# Gain and limit of splitting a cleaning volume

Let a wafer surface of area $A$ carry calcium at a mean density $N$, counted in atoms per area, and let acidified water in contact with it hold calcium at a concentration $C$, counted in atoms per volume. At equilibrium the two obey the linear partition law

$$N = K C ,$$

where $K$ has the dimension of a length. A total volume $V$ of calcium-free liquid is divided into $n$ equal fills of volume $v = V/n$. Each fill wets the whole area, comes to equilibrium with it and is then drained completely. Acid composition and temperature are the same in every fill, so $K$ is the same too. Calcium resides on the wafer or in the liquid, and no other surface stores or supplies it.

With $N_0$ the density before the first fill, $N_n$ the density after the last, and

$$x = \frac{V}{AK} > 0 ,$$

the result is

$$\frac{N_n}{N_0} = \left(1+\frac{x}{n}\right)^{-n} = \left(1+\frac{V}{nAK}\right)^{-n}.$$

At fixed $V$ this ratio falls strictly as $n$ grows. It stays above $e^{-x}$ for every finite $n$ and tends to $e^{-x}$ as $n\to\infty$.

## First derivation: balance of amounts and binomial expansion

**The ratio.** Before fill $j$ the wafer holds $A N_{j-1}$ calcium atoms and the liquid holds none. At equilibrium the same atoms are shared between surface and liquid:

$$A N_{j-1} = A N_j + v\,C_j .$$

The partition law gives $C_j = N_j/K$, hence

$$A N_{j-1} = N_j\left(A+\frac{v}{K}\right), \qquad \frac{N_j}{N_{j-1}} = \frac{1}{1+v/(AK)} = \frac{1}{1+x/n}.$$

Draining removes $v\,C_j$ and leaves $N_j$ as the starting density of the next fill. The product of the $n$ equal factors is the stated ratio.

**Monotonic fall and limit.** Write the reciprocal ratio as $P_n = (1+x/n)^n$. The binomial theorem gives

$$P_n = \sum_{k=0}^{n} \binom{n}{k}\frac{x^k}{n^k} = \sum_{k=0}^{n} \frac{x^k}{k!}\prod_{i=0}^{k-1}\left(1-\frac{i}{n}\right),$$

with the empty product at $k=0$ equal to 1. When $n$ is replaced by $n+1$, no factor $1-i/n$ decreases, and one further positive term is added. Therefore $P_{n+1} > P_n$, and $N_n/N_0 = 1/P_n$ falls strictly.

Each product is at most 1, and the sum stops at $k=n$, so

$$P_n < \sum_{k=0}^{\infty}\frac{x^k}{k!} = e^x .$$

For the limit, fix an integer $m$ and take $n \ge m$. Dropping the terms with $k>m$ gives

$$P_n \ge \sum_{k=0}^{m} \frac{x^k}{k!}\prod_{i=0}^{k-1}\left(1-\frac{i}{n}\right).$$

As $n\to\infty$ the right side tends to $\sum_{k=0}^{m} x^k/k!$. The increasing, bounded sequence $P_n$ thus has a limit no smaller than this partial sum, for every $m$. Letting $m\to\infty$ shows that the limit is at least $e^x$. Since $P_n<e^x$, it equals $e^x$, and $N_n/N_0\to e^{-x}$.

## Second derivation: fate of a single atom and an integral

**The ratio.** Now follow one calcium atom. Let the calcium be so dilute that its atoms are statistically independent, and let the acid, the water and the free surface sites form a bath of fixed composition. The statistical weight of the adsorbed state is then proportional to the area, $A\zeta_s$, and that of the dissolved state to the volume, $v\zeta_l$. The factors $\zeta_s$ and $\zeta_l$ contain the binding and solvation free energies. The probability that the atom is on the surface at equilibrium is

$$p = \frac{A\zeta_s}{A\zeta_s+v\zeta_l}.$$

For $M$ such atoms the mean densities are $N = Mp/A$ and $C = M(1-p)/v$. Their quotient is

$$\frac{N}{C} = \frac{v}{A}\,\frac{p}{1-p} = \frac{\zeta_s}{\zeta_l}.$$

This is the linear partition law with $K=\zeta_s/\zeta_l$. Dividing numerator and denominator of $p$ by $\zeta_l$ yields

$$p = \frac{AK}{AK+v} = \frac{1}{1+x/n}.$$

An atom found in the liquid leaves with the drain. An atom found on the surface meets the next clean fill and equilibrates afresh, so its probability of remaining is again $p$, whatever its earlier path. It survives $n$ fills with probability $p^n$. The mean number left on the wafer is $A N_0\,p^n$, which gives $N_n/N_0 = p^n$, the stated ratio.

**Monotonic fall and limit.** Write $p^n = e^{-S(n)}$. For any real $s>0$ the exponent is

$$S(s) = s\ln\left(1+\frac{x}{s}\right) = \int_0^x \frac{s}{s+y}\,dy .$$

For each $y>0$ the integrand $1/(1+y/s)$ increases with $s$ and stays below 1. Hence $S$ increases with $s$ and $S(s)<x$, so the surviving fraction falls with $n$ and stays above $e^{-x}$. The distance from the bound is

$$x-S(n) = \int_0^x \frac{y}{n+y}\,dy , \qquad 0 < x-S(n) < \int_0^x\frac{y}{n}\,dy = \frac{x^2}{2n}.$$

It vanishes as $n\to\infty$, which proves the limit. The same estimate encloses the result:

$$e^{-x} < \frac{N_n}{N_0} < e^{-x}\,e^{x^2/(2n)} .$$

To bring the residue within a factor $1+\delta$ of the bound, with $\delta>0$, it therefore suffices to take $n \ge x^2/[2\ln(1+\delta)]$.

## A model calcium rinse

Consider a wafer of diameter 300 mm with calcium on both faces, so that $A=\pi d^2/2$ = 1410 cm$^2$. The initial density is 10¹² cm$^{-2}$, the total volume is 600 cm$^3$, and the partition length is assumed to be $K$ = 0.1 cm. The chamber gap is adjusted to each fill so that both faces are wetted. These data give $x$ = 4.24.

| Fills $n$ | Volume per fill (cm$^3$) | $N_n/N_0$ | $N_n$ (cm$^{-2}$) | Gain $N_1/N_n$ |
|---|---|---|---|---|
| 1 | 600 | 0.191 | 1.91 × 10¹¹ | 1 |
| 2 | 300 | 0.103 | 1.03 × 10¹¹ | 1.86 |
| 4 | 150 | 0.0554 | 5.54 × 10¹⁰ | 3.44 |
| 5 | 120 | 0.0463 | 4.63 × 10¹⁰ | 4.12 |
| 8 | 75 | 0.0332 | 3.32 × 10¹⁰ | 5.74 |
| $\to\infty$ | $\to 0$ | 0.0143 | 1.43 × 10¹⁰ | 13.3 |

The gain over a single fill is $(1+x/n)^n/(1+x)$, and its upper bound is $e^x/(1+x)$. For a target of 5 × 10¹⁰ cm$^{-2}$, four fills are too few and five suffice.

A target of 10¹⁰ cm$^{-2}$ lies below the bound, so no number of fills reaches it with this volume. Solving the result for the volume needed to reach a target density $N_t<N_0$ gives

$$V = nAK\left[\left(\frac{N_0}{N_t}\right)^{1/n}-1\right] > AK\ln\frac{N_0}{N_t}.$$

The inequality follows from $N_n/N_0>e^{-x}$. For the lower target the model requires 1.40 × 10⁴ cm$^3$ in one fill or 880 cm$^3$ in eight, and every finite division requires more than 651 cm$^3$.

Solving for the volume that reaches a target density means finding where the curve of $N_n$ against $V$ meets the target, as plotted here for several $n$ with the wafer diameter of 300 mm, $K$ = 0.1 cm and $N_0$ = 10¹² cm$^{-2}$ held fixed. The curves fan out from a common start as $V$ grows, so splitting gains more at larger volume. Within the plotted range only the eight-fill curve and the limiting curve reach the lower target, while those for one, two and four fills stay above it.

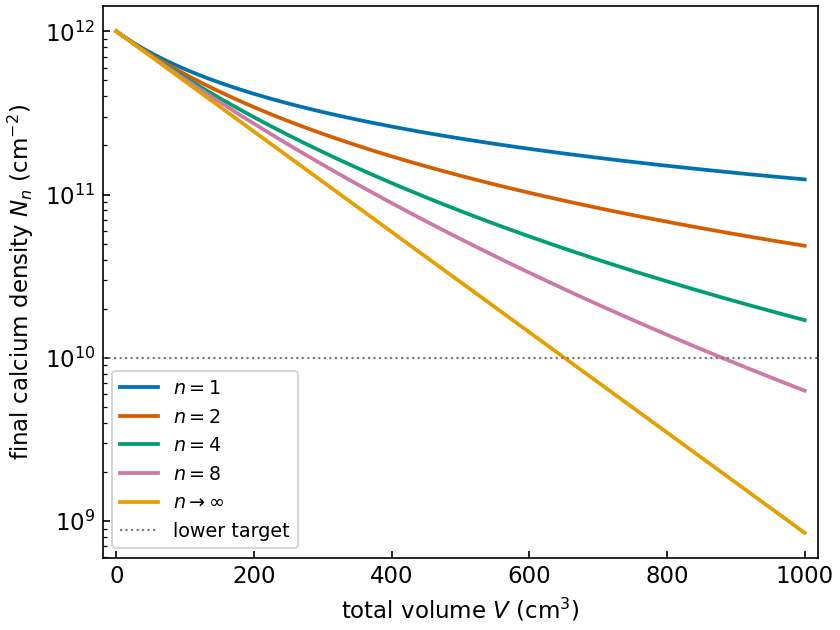

## What each route assumes

Both routes assume clean fills of equal volume, complete draining, equilibrium before each drain, and the same $A$ and $K$ throughout. Both exclude calcium exchange with the chamber walls.

The first route adds conservation of calcium and takes the linear law $N=KC$ as a premise. It needs no molecular account of $K$ and no independence of the atoms. Its result concerns the densities that enter the balance.

The second route assumes independent atoms, a bath of fixed composition, and statistical weights proportional to $A$ and $v$. From these it derives the linear law. It also assumes that equilibration erases the memory of earlier fills. Its $N_n$ is a mean value.

The stronger premises of the second route also determine the spread. If $M_0=AN_0$ atoms are present at the start and each survives independently with probability $q=p^n$, the number left is binomially distributed with mean $M_0q$ and variance $M_0q(1-q)$. Its relative standard deviation is

$$\sqrt{\frac{1-q}{M_0 q}} ,$$

which is 1.43 × 10⁻⁷ for the eight fills of the model.